\section{Subthreshold swing with traps on both faces of a monolayer}

The subthreshold swing of a transistor is the change of gate voltage per decade of drain current,
\begin{equation}
S=\frac{dV_G}{d\log_{10} I}=\ln(10)\,\frac{dV_G}{d\ln I}.
\label{eq:def}
\end{equation}
For a monolayer channel between two insulators, this section derives $S$ from the charge balance of the sheet, with traps on both of its faces. The result is
\begin{equation}
S_0=\frac{kT}{q}\ln(10)\left[1+\frac{C_b+q^2(D_1+D_2)}{C_g}\right],
\label{eq:result}
\end{equation}
where $C_g$ and $C_b$ are the capacitances per area from the sheet to the gate and to a grounded back electrode, and $D_1$ and $D_2$ are the trap densities on the two faces, per area and per joule.

\subsection{Premises and conventions}

The elementary charge $q$ is positive, so an electron carries $-q$. Voltages are measured from the grounded source. The derivation rests on the following premises.

\begin{enumerate}
\item The monolayer and its two faces share one electrostatic potential $\varphi$. The conduction band edge is $E_c=E_0-q\varphi$ with constant $E_0$, and the energies of the traps on both faces keep fixed distances from $E_c$.
\item The insulators are uniform and planar. Any charge inside them is independent of bias. The back electrode is held at the source potential.
\item The channel conducts by electrons in a parabolic band with a constant density of states $g$ per area and energy. The charge of holes is left out of the balance.
\item The traps are fast: at each gate voltage their occupation is in equilibrium with the electrons of the channel.
\item The trap densities $D_1$ and $D_2$ are constant in energy over a range that extends many $kT$ to either side of the Fermi level.
\item The mobility $\mu$ does not depend on the gate voltage.
\end{enumerate}

At first the drain voltage $V_D$ is taken small compared with $kT/q$, so that one Fermi level $E_F$, fixed by the source, describes the whole channel. A later subsection removes this restriction.

\subsection{Charge balance of the sheet}

Let $\varphi_g=V_G+\text{const}$ be the electrostatic potential at the surface of the gate, where the constant contains the work function. In a charge-free front insulator of permittivity $\varepsilon_f$ and thickness $t_f$ the field is uniform. The displacement directed from the sheet towards the gate is therefore
\begin{equation}
\mathcal D_f=\varepsilon_f\,\frac{\varphi-\varphi_g}{t_f}=C_g(\varphi-\varphi_g),\qquad C_g=\frac{\varepsilon_f}{t_f}.
\end{equation}
In the same way the displacement directed from the sheet towards the back electrode is $\mathcal D_b=C_b(\varphi-\varphi_b)$, with $C_b=\varepsilon_b/t_b$ and constant $\varphi_b$.

Apply Gauss's law to a flat box that encloses the monolayer and both of its faces. The outward flux per area equals the enclosed charge per area:
\begin{equation}
C_g(\varphi-\varphi_g)+C_b(\varphi-\varphi_b)=-qn+\sigma_1+\sigma_2 .
\label{eq:gauss}
\end{equation}
Here $n$ is the electron density per area in the band, and $\sigma_1$ and $\sigma_2$ are the trap charges per area on the two faces. Because Poisson's equation is linear, bias-independent charge in the insulators adds a constant to this equation. Such a constant drops out when the equation is differentiated.

\subsection{Response of the traps}

Let $\varepsilon$ be the energy of a trap level measured from $E_c$. Its occupation is $f(\varepsilon+E_c-E_F)$, with the Fermi function $f(E)=1/(1+e^{E/kT})$. A degeneracy factor of the trap, if present, is equivalent to a constant shift of the level and is absorbed in $\varepsilon$. The charge on face $i$ is
\begin{equation}
\sigma_i=Q_i-q\int D_i\,f(\varepsilon+E_0-q\varphi-E_F)\,d\varepsilon .
\label{eq:trapcharge}
\end{equation}
The constant $Q_i$ is zero for traps that are neutral when empty. For traps that are neutral when filled, it is the positive charge of the empty levels. The type of trap thus affects the constant and leaves the derivative unchanged.

The argument of $f$ changes by $-q\,d\varphi$ when the potential changes by $d\varphi$. Hence
\begin{equation}
-\frac{d\sigma_i}{d\varphi}=q^2\int D_i\left(-\frac{df}{dE}\right)d\varepsilon .
\end{equation}
For a constant density between the levels $\varepsilon_a<\varepsilon_b$ the integral gives
\begin{equation}
-\frac{d\sigma_i}{d\varphi}=q^2D_i\left[f(\varepsilon_a+E_c-E_F)-f(\varepsilon_b+E_c-E_F)\right].
\label{eq:window}
\end{equation}
By premise 5 the lower edge lies many $kT$ below the Fermi level and the upper edge many $kT$ above it. The first Fermi function then tends to 1 and the second to 0, which leaves
\begin{equation}
-\frac{d\sigma_i}{d\varphi}=q^2D_i .
\label{eq:cit}
\end{equation}
The right-hand side is a capacitance per area: $D_i$ is a number per joule and area, and $\mathrm{C^2/J}=\mathrm F$. If the density is quoted as $N_i$ traps per area in an interval of one electronvolt, then $D_i=N_i/(q\times 1\,\mathrm V)$ and $q^2D_i=qN_i/(1\,\mathrm V)$.

\subsection{Response of the band electrons}

Define
\begin{equation}
x=\exp\!\left(\frac{E_F-E_c}{kT}\right).
\end{equation}
Filling the band with the constant density of states $g$ gives
\begin{equation}
n=g\int_0^\infty\frac{d\epsilon}{1+x^{-1}e^{\epsilon/kT}}=g\,kT\ln(1+x).
\label{eq:n}
\end{equation}
Since $E_c=E_0-q\varphi$, the derivative of $x$ is $dx/d\varphi=qx/kT$. The capacitance of the band electrons is therefore
\begin{equation}
C_n=q\,\frac{dn}{d\varphi}=q^2g\,\frac{x}{1+x},
\label{eq:cn}
\end{equation}
and the logarithmic derivative of the density is
\begin{equation}
\frac{d\ln n}{d\varphi}=\frac{q}{kT}\,\frac{x}{(1+x)\ln(1+x)} .
\label{eq:dln}
\end{equation}

\subsection{The swing}

Differentiate the charge balance \eqref{eq:gauss}, with $d\varphi_g=dV_G$ and $d\varphi_b=0$, and insert \eqref{eq:cit} and \eqref{eq:cn}:
\begin{equation}
C_g(d\varphi-dV_G)+C_b\,d\varphi=-\left[C_n+q^2(D_1+D_2)\right]d\varphi .
\end{equation}
Collecting the terms in $d\varphi$ gives
\begin{equation}
\frac{dV_G}{d\varphi}=1+\frac{C_b+q^2(D_1+D_2)+C_n}{C_g}.
\label{eq:divider}
\end{equation}
The back capacitance, both sets of traps and the band electrons act in parallel, and together they form a voltage divider with $C_g$.

For a channel of width $W$ and length $L$ at small drain voltage, $I=(W/L)\,q\mu nV_D$. With constant $\mu$ and $V_D$ this gives $d\ln I=d\ln n$. Equation \eqref{eq:def} becomes
\begin{equation}
S=\ln(10)\,\frac{dV_G/d\varphi}{d\ln n/d\varphi}.
\end{equation}
Inserting \eqref{eq:dln} and \eqref{eq:divider} yields
\begin{equation}
S=\frac{kT}{q}\ln(10)\,\frac{(1+x)\ln(1+x)}{x}\left[1+\frac{C_b+q^2(D_1+D_2)+C_n}{C_g}\right].
\label{eq:full}
\end{equation}

Deep subthreshold means that the Fermi level lies so far below the band edge that the leading term in $x$ suffices, while premises 3 and 5 still hold. As $x\to0$, the factor $(1+x)\ln(1+x)/x$ tends to 1 and $C_n$ tends to 0. Equation \eqref{eq:full} then reduces to the swing $S_0$ of \eqref{eq:result}.

The next term in $x$ states how deep is deep enough. Write
\begin{equation}
C_\Sigma=C_g+C_b+q^2(D_1+D_2).
\end{equation}
With $\ln(1+x)=x-x^2/2+\dots$, the prefactor in \eqref{eq:full} is $1+x/2+\dots$, and the bracket is $(C_\Sigma/C_g)(1+q^2g\,x/C_\Sigma+\dots)$. Their product gives
\begin{equation}
\frac{S}{S_0}=1+x\left(\frac12+\frac{q^2g}{C_\Sigma}\right)+O(x^2).
\label{eq:corr}
\end{equation}
The condition for deep subthreshold is that the term linear in $x$ be small compared with 1.

The sign of the deviation holds for every $x>0$. Since
\begin{equation}
\ln(1+x)=\int_0^x\frac{dt}{1+t}>\frac{x}{1+x},
\end{equation}
the prefactor in \eqref{eq:full} exceeds 1. The capacitance $C_n$ is positive as well. Under the stated premises $S_0$ is thus a lower bound of the swing, approached as $x\to0$.

\subsection{Finite drain voltage}

Now let $V_D$ be arbitrary, and let the local Fermi level of the electrons be $E_F-qV(y)$, where $V$ rises from 0 at the source to $V_D$ at the drain. Assume that the channel is long enough for the charge balance \eqref{eq:gauss} to hold at each position $y$, and that the traps are in equilibrium with the local Fermi level. Premise 5 is required for every local Fermi level along the channel.

The trap occupation depends on $E_c$ minus the local Fermi level, and hence on $\varphi-V$. To leading order in $x$ the charge $-qn$ drops out of the balance, which becomes linear:
\begin{equation}
C_g(\varphi-V_G)+C_b\varphi=K-q^2(D_1+D_2)(\varphi-V),
\end{equation}
with a constant $K$. Solving for $\varphi$ and subtracting $V$ gives
\begin{equation}
\varphi-V=\frac{C_gV_G-(C_g+C_b)V+K}{C_\Sigma}.
\label{eq:phiV}
\end{equation}
To the same order, \eqref{eq:n} gives $n\propto\exp[q(\varphi-V)/kT]$. With $r=(C_g+C_b)/C_\Sigma$ and the density $n_S$ at the source end,
\begin{equation}
n=n_S\,e^{-rqV/kT},\qquad n_S\propto\exp\!\left(\frac{qC_gV_G}{C_\Sigma kT}\right).
\end{equation}
The current $I=Wq\mu n\,dV/dy$ is the same at every $y$. Integration along the channel yields
\begin{equation}
I=\frac{W}{L}\,q\mu\int_0^{V_D}n\,dV=\frac{W}{L}\,\mu kT\,n_S\,\frac{1-e^{-rqV_D/kT}}{r}.
\label{eq:current}
\end{equation}
The gate voltage enters through $n_S$ alone, so $d\ln I/dV_G=qC_g/(C_\Sigma kT)$. By \eqref{eq:def} the swing is again $S_0=(kT/q)\ln(10)\,C_\Sigma/C_g$, whatever the drain voltage.

\subsection{What the swing says about the two faces}

Solving \eqref{eq:result} for the trap densities gives
\begin{equation}
D_1+D_2=\frac{1}{q^2}\left[C_g\left(\frac{qS_0}{kT\ln 10}-1\right)-C_b\right].
\end{equation}
The swing fixes the sum of the two densities and leaves their division between the faces open.

Sweeping the back electrode at constant front gate voltage does not remove this ambiguity. The derivation is unchanged except that $C_g$ and $C_b$ exchange their roles, so the swing of the back sweep is
\begin{equation}
S_b=\frac{kT}{q}\ln(10)\left[1+\frac{C_g+q^2(D_1+D_2)}{C_b}\right].
\end{equation}
Both swings contain the same $C_\Sigma$, and therefore
\begin{equation}
C_gS_0=C_bS_b=\frac{kT}{q}\ln(10)\,C_\Sigma .
\label{eq:pair}
\end{equation}
Within the premise of one common potential, the second sweep tests the capacitance ratio $C_g/C_b$ and carries no information on $D_1-D_2$.

\subsection{Numerical illustration: a model of WSe$_2$ encapsulated in hBN}

Consider a model of an n-channel WSe$_2$ monolayer between two hBN layers at 300 K. The front layer is 5 nm thick and the back layer 20 nm. The following parameters are assumed: a relative permittivity of 3.5 normal to both insulating layers, and trap densities of 10¹² and 2 × 10¹² cm$^{-2}$\,eV$^{-1}$ on the front and back faces.

The geometric capacitances are $C_g=$ 0.00620 F\,m$^{-2}$ and $C_b=$ 0.00155 F\,m$^{-2}$. The traps contribute $q^2D_1=$ 0.00160 F\,m$^{-2}$ and $q^2D_2=$ 0.00320 F\,m$^{-2}$. Each term of \eqref{eq:result} then has its own share of the swing:

\begin{center}
\begin{tabular}{lc}
\hline
Term & Contribution (mV per decade)\\
\hline
Thermal term, $(kT/q)\ln 10$ & 59.5\\
Back capacitance, $C_b/C_g$ & 14.9\\
Front-face traps, $q^2D_1/C_g$ & 15.4\\
Back-face traps, $q^2D_2/C_g$ & 30.8\\
\hline
Sum, $S_0$ & 120.6\\
\hline
\end{tabular}
\end{center}

In this model the traps add more to the swing than the back capacitance does. A sweep of the back electrode would give $S_b=$ 482 mV per decade, in accordance with \eqref{eq:pair}.

To check the depth condition, place the Fermi level 0.3 eV below the band edge. A parabolic band with effective mass $m^*$ and $\nu$ spin and valley states per wave vector has $\nu k^2/(4\pi)$ states per area up to the wave number $k$. With $\epsilon=\hbar^2k^2/(2m^*)$ this gives $g=\nu m^*/(2\pi\hbar^2)$. For the assumed values $m^*=$ 0.4 electron masses and $\nu=$ 2, equation \eqref{eq:full} lies above $S_0$ by 0.020 percent. At this depth the model channel has a swing of 121 mV per decade.

The full swing \eqref{eq:full} is compared with its deep-subthreshold limit $S_0$ as a function of the depth $E_c-E_F$, at small drain voltage and 300 K, with the layers, trap densities and band parameters of the model held fixed. Far below the band edge the two agree closely; as the Fermi level approaches the edge, the full swing rises ever more steeply above $S_0$.

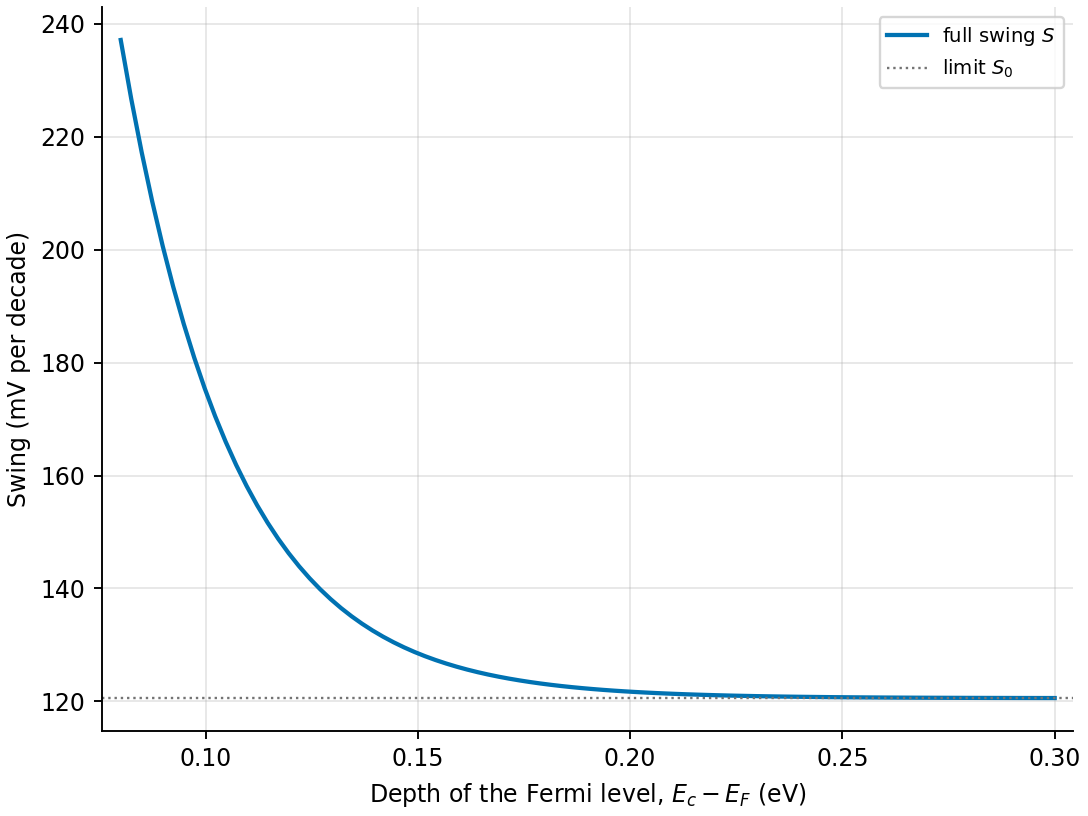

